## Surface tension and drive amplitude from rectified-diffusion thresholds

### The data

An oxygen bubble of equilibrium radius $R_0$ = 30 µm is held in water at static pressure $p_0$ = 100 kPa and driven at $\omega/2\pi$ = 25 kHz. The acoustic amplitude is $P_A=KV$, where $V$ is the transducer voltage. At each voltage the far-field oxygen concentration $C$ is adjusted until the bubble neither grows nor shrinks. Write $c=C/C_{\rm sat}$, with $C_{\rm sat}$ the concentration in equilibrium with oxygen at $p_0$. The following readings were made for this exercise.

| $V$ (V) | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|
| $c$ | 1.042 | 1.035 | 1.028 | 1.017 | 1.002 |

Each $c$ has an independent standard uncertainty $u$ = 0.001. All readings share a concentration scale uncertain by 0.5 % and a radius uncertain by 1 µm; other inputs are taken as error-free. We seek the surface tension $\sigma$ and the calibration factor $K$.

The model liquid is incompressible and inviscid, with constant $\sigma$, an assumed density $\rho$ = 1000 kg/m³ and an assumed oxygen diffusivity $D$ = 2 × 10⁻⁹ m²/s. The bubble is spherical and much smaller than the wavelength. It contains isothermal ideal gas without vapour, in an amount treated as constant over one cycle. Henry's law holds at its wall.

### The threshold

Let $R(t)$ be the radius, $y=R/R_0$ and $s=2\sigma/(R_0p_0)$. The gas pressure is $p_0(1+s)y^{-3}$, so the wall concentration is $C_{\rm sat}(1+s)y^{-3}$.

The coordinate $h=(r^3-R^3)/3$ moves with the liquid. At fixed $h$ the local concentration $n$ obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial}{\partial h}\left(r^4\frac{\partial n}{\partial h}\right).$$

We take the oscillating diffusion layer to be thin; here $\sqrt{D/\omega}/R_0$ = 0.0038. Within it $r\simeq R$, and the new time $d\theta=R^4dt$ gives $\partial_\theta n=D\,\partial_h^2n$. Each harmonic of the wall concentration decays across the layer, leaving its average over $\theta$. The steady mean flux outside the layer is inward if $C$ exceeds that average:

$$c>(1+s)\frac{\langle y\rangle}{\langle y^4\rangle},\tag{1}$$

where brackets denote averages over a period in $t$.

With $a=P_A/p_0$, $\Omega=\rho\omega^2R_0^2/p_0$ and primes for derivatives with respect to $\omega t$, the Rayleigh–Plesset equation reads

$$\Omega\left(yy''+\tfrac32y'^2\right)=(1+s)y^{-3}-\frac{s}{y}-1-a\sin\omega t .$$

Put $y=1+x$ and $k=3+2s$. The right side becomes $-kx+(6+5s)x^2-a\sin\omega t$ through second order, so the resonance frequency $\omega_0$ satisfies $(\omega/\omega_0)^2=\Omega/k$. Take weak forcing and $\Omega<k/4$, which keeps $\omega$ and $2\omega$ below resonance. The first-order periodic response is $x=-a\sin\omega t/(k-\Omega)$. The left side averages to $\Omega\langle x'^2\rangle/2$, so to order $a^2$

$$\langle x^2\rangle=\frac{a^2}{2(k-\Omega)^2},\qquad \langle x\rangle=\frac{6+5s-\Omega/2}{k}\langle x^2\rangle .$$

To the same order $\langle y\rangle/\langle y^4\rangle=1-3\langle x\rangle-6\langle x^2\rangle$, and (1) becomes

$$c>1+s-Ga^2,\qquad G=\frac{3(1+s)(24+18s-\Omega)}{4k(k-\Omega)^2}.\tag{2}$$

For $s\ll1$ and well below resonance, $\Omega\ll1$, $G$ tends to $2/3$. To leading order near saturation the bubble therefore grows if

$$\boxed{\left(\frac{P_A}{p_0}\right)^2>\frac32\left(1+s-\frac{C}{C_{\rm sat}}\right).}\tag{3}$$

### Inversion

By (2), the thresholds lie on a straight line in $X=V^2$:

$$c=A-bX,\qquad A=1+s,\qquad b=GK^2/p_0^2 .$$

With bars for means over the $N=5$ readings and $S=\sum_i(X_i-\bar X)^2$, least squares gives

$$b=-\frac1S\sum_i(X_i-\bar X)c_i,\qquad A=\bar c+b\bar X .$$

The data yield $A$ = 1.0469 and $b$ = 0.00123 V⁻², with $\chi^2$ = 2.4 for three degrees of freedom. Hence $s$ = 0.0469; with $\Omega$ = 0.222, this gives $\omega/\omega_0$ = 0.27 and $G$ = 0.758. The parameters follow as

$$\sigma=\tfrac12R_0p_0(A-1),\qquad K=p_0\sqrt{b/G},\tag{4}$$

namely $\sigma$ = 70.4 mN/m and $K$ = 4.03 kPa/V. The largest drive used is then $a$ = 0.24, and the threshold in saturated liquid is $p_0\sqrt{s/G}$ = 24.9 kPa.

### Propagation of errors

Since $\sum_i(X_i-\bar X)=0$, the independent errors leave $\bar c$ and $b$ uncorrelated, with variances $u^2/N$ and $u^2/S$. Thus

$$u_b^2=\frac{u^2}{S},\qquad u_A^2=u^2\left(\frac1N+\frac{\bar X^2}{S}\right),\qquad \operatorname{cov}(A,b)=\frac{u^2\bar X}{S}.$$

Linearizing (4), with $\Omega\propto R_0^2$, gives

$$\frac{\delta\sigma}{\sigma}=\frac{\delta A}{s}+\frac{\delta R_0}{R_0},\qquad \frac{\delta K}{K}=\frac{\delta b}{2b}-\frac{\lambda_s}{2}\delta A-\Omega\lambda_\Omega\frac{\delta R_0}{R_0},$$

where $\lambda_s=\partial_s\ln G$ = −0.353 and $\lambda_\Omega=\partial_\Omega\ln G$ = 0.656. Scatter therefore contributes $u_A/s$ to the relative uncertainty of $\sigma$, and

$$\frac12\left[\frac{u_b^2}{b^2}-\frac{2\lambda_s}{b}\operatorname{cov}(A,b)+\lambda_s^2u_A^2\right]^{1/2}$$

to that of $K$. A scale error multiplies every $c$ by $1+\gamma$, so that $\delta A=\gamma A$ and $\delta b=\gamma b$. It produces

$$\frac{\delta\sigma}{\sigma}=\frac{1+s}{s}\gamma,\qquad \frac{\delta K}{K}=\frac{1-\lambda_sA}{2}\gamma .$$

The three sources are taken as independent and add in quadrature.

| Source | In $\sigma$ (%) | In $K$ (%) |
|---|---|---|
| Scatter | 1.8 | 1.6 |
| Concentration scale | 11 | 0.34 |
| Radius | 3.3 | 0.49 |
| Total | 12 | 1.7 |

The fit to the second-order threshold (2) gives $\sigma$ = (70 ± 8) mN/m and $K$ = (4.03 ± 0.07) kPa/V. These uncertainties do not include the error from dropping terms beyond order $a^2$. Of the three listed sources, the scale error dominates the uncertainty of $\sigma$, because subtracting unity from $A$ amplifies it by $(1+s)/s$ = 22. Of the same three, scatter dominates that of $K$.

Inverting with the leading-order threshold (3) leaves $\sigma$ unchanged, since the intercept does not contain $G$. It gives $K$ = 4.29 kPa/V, which is 6.6 % above the value from (2), a shift of more than three standard uncertainties.

The threshold concentration $c$ is plotted against $X=V^2$ for $R_0$ = 30 µm, $p_0$ = 100 kPa and $\omega/2\pi$ = 25 kHz, with the readings and the line fitted to (2); the bubble grows above the line and shrinks below it. The intercept lies only $s$ = 0.0469 above saturation, and this small excess fixes $\sigma$. The leading-order threshold (3), drawn with the same $\sigma$ and with $K$ = 4.03 kPa/V, shares the intercept but falls too slowly because it replaces $G$ = 0.758 by $2/3$, so it needs a larger $K$ to match the readings.

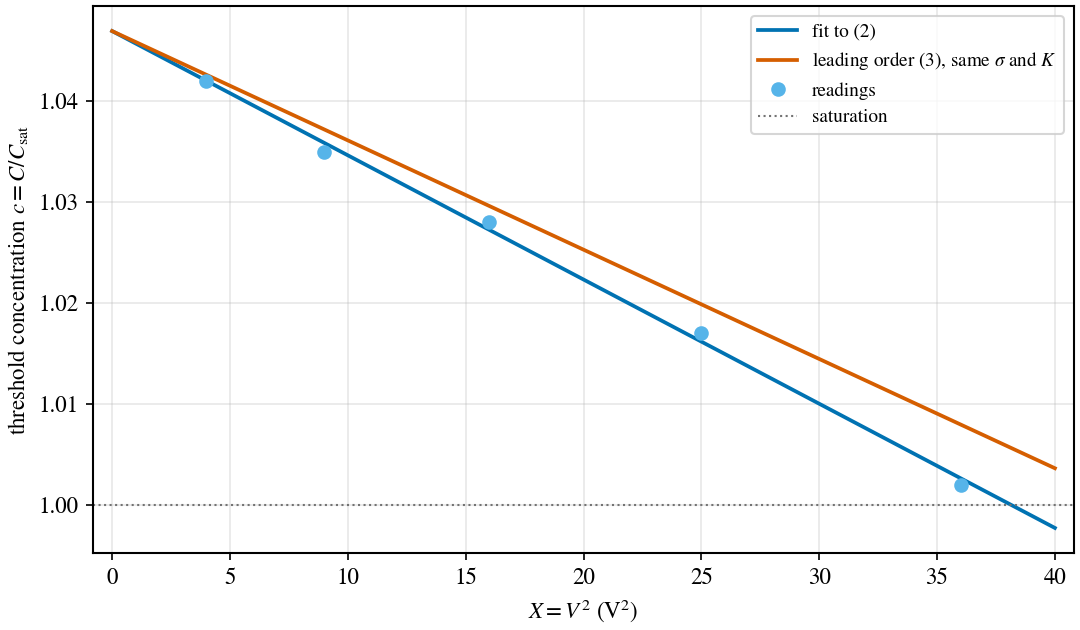

